An electron in the field of a point nucleus of charge $Z$ has, in a Dirac $s_{1/2}$ state, an upper radial function $P(r)$ and a lower one $F(r)$. Close to the nucleus the Coulomb term outgrows both the energy and the rest mass, leaving

$$rP'=P-Z\alpha F,\qquad rF'=-F+Z\alpha P .$$

Only the ratio $q=F/P$ matters for the shape of the solution, and it obeys a single equation:

$$r\,\frac{dq}{dr}=Z\alpha\,(1+q^2)-2q .$$

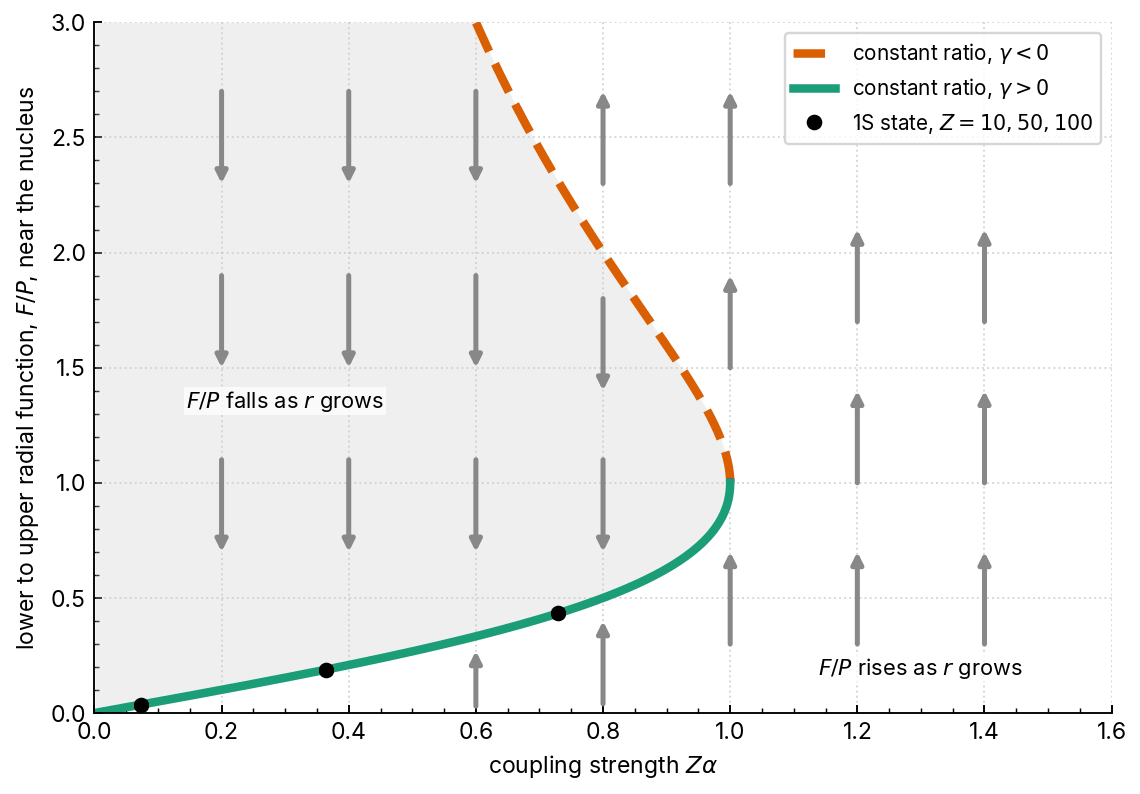

The arrows show the sign of the right-hand side; their lengths carry no meaning. The sign changes where $Z\alpha=2q/(1+q^2)$, which is the whole curve, teal and dashed together. Replacing $q$ by $1/q$ leaves this condition unchanged, so the two heights above any $Z\alpha<1$ are reciprocals, and the branches can meet only at $q=1$.

On the curve $q$ is constant, and the first equation gives a pure power, $P\propto r^\gamma$ with $\gamma=1-Z\alpha\,q$. Read the two heights at $Z\alpha=0.8$ and insert them: the teal one gives $\gamma=0.6$, the dashed one $\gamma=-0.6$.

The arrows also show how special the regular solution is. A small departure from the curve varies as $r^{-2\gamma}$. Going outwards, it shrinks on the teal branch and grows on the dashed one. Going inwards, against the arrows, the roles are exchanged: every solution that is not exactly the teal one is carried to the dashed branch as $r\to0$. A generic solution therefore contains the singular power, and a boundary condition has to remove it.

Normalisability does this only in part. The integral of $r^{2\gamma}$ converges at the origin for $\gamma>-\tfrac12$, and since $\gamma=(1-q^2)/(1+q^2)$ on the curve, the dashed branch below $q=\sqrt3$ passes the test. What excludes that last stretch is the mean potential energy, whose integrand $r^{2\gamma-1}$ requires $\gamma>0$. This selects the teal branch all the way to the fold, where the two powers merge at $\gamma=0$.

The black points lie on it. For 1S the remaining energy and mass terms balance at the same ratio, so $F/P$ keeps its near-nucleus value at every radius.

To the right of the fold no constant ratio is left to stop the flow. Here $q$ climbs to $+\infty$, where $P$ has a node, re-enters from $-\infty$ and climbs again. Integrating over one such passage gives

$$\Delta\ln r=\frac{\pi}{\sqrt{(Z\alpha)^2-1}} .$$

At $Z\alpha=1.2$ successive nodes are thus a factor of about 114 apart in radius, and they accumulate without end towards $r=0$. This is the imaginary exponent made visible. It belongs to the point nucleus: a finite charge radius changes the potential near the origin and cuts the sequence off.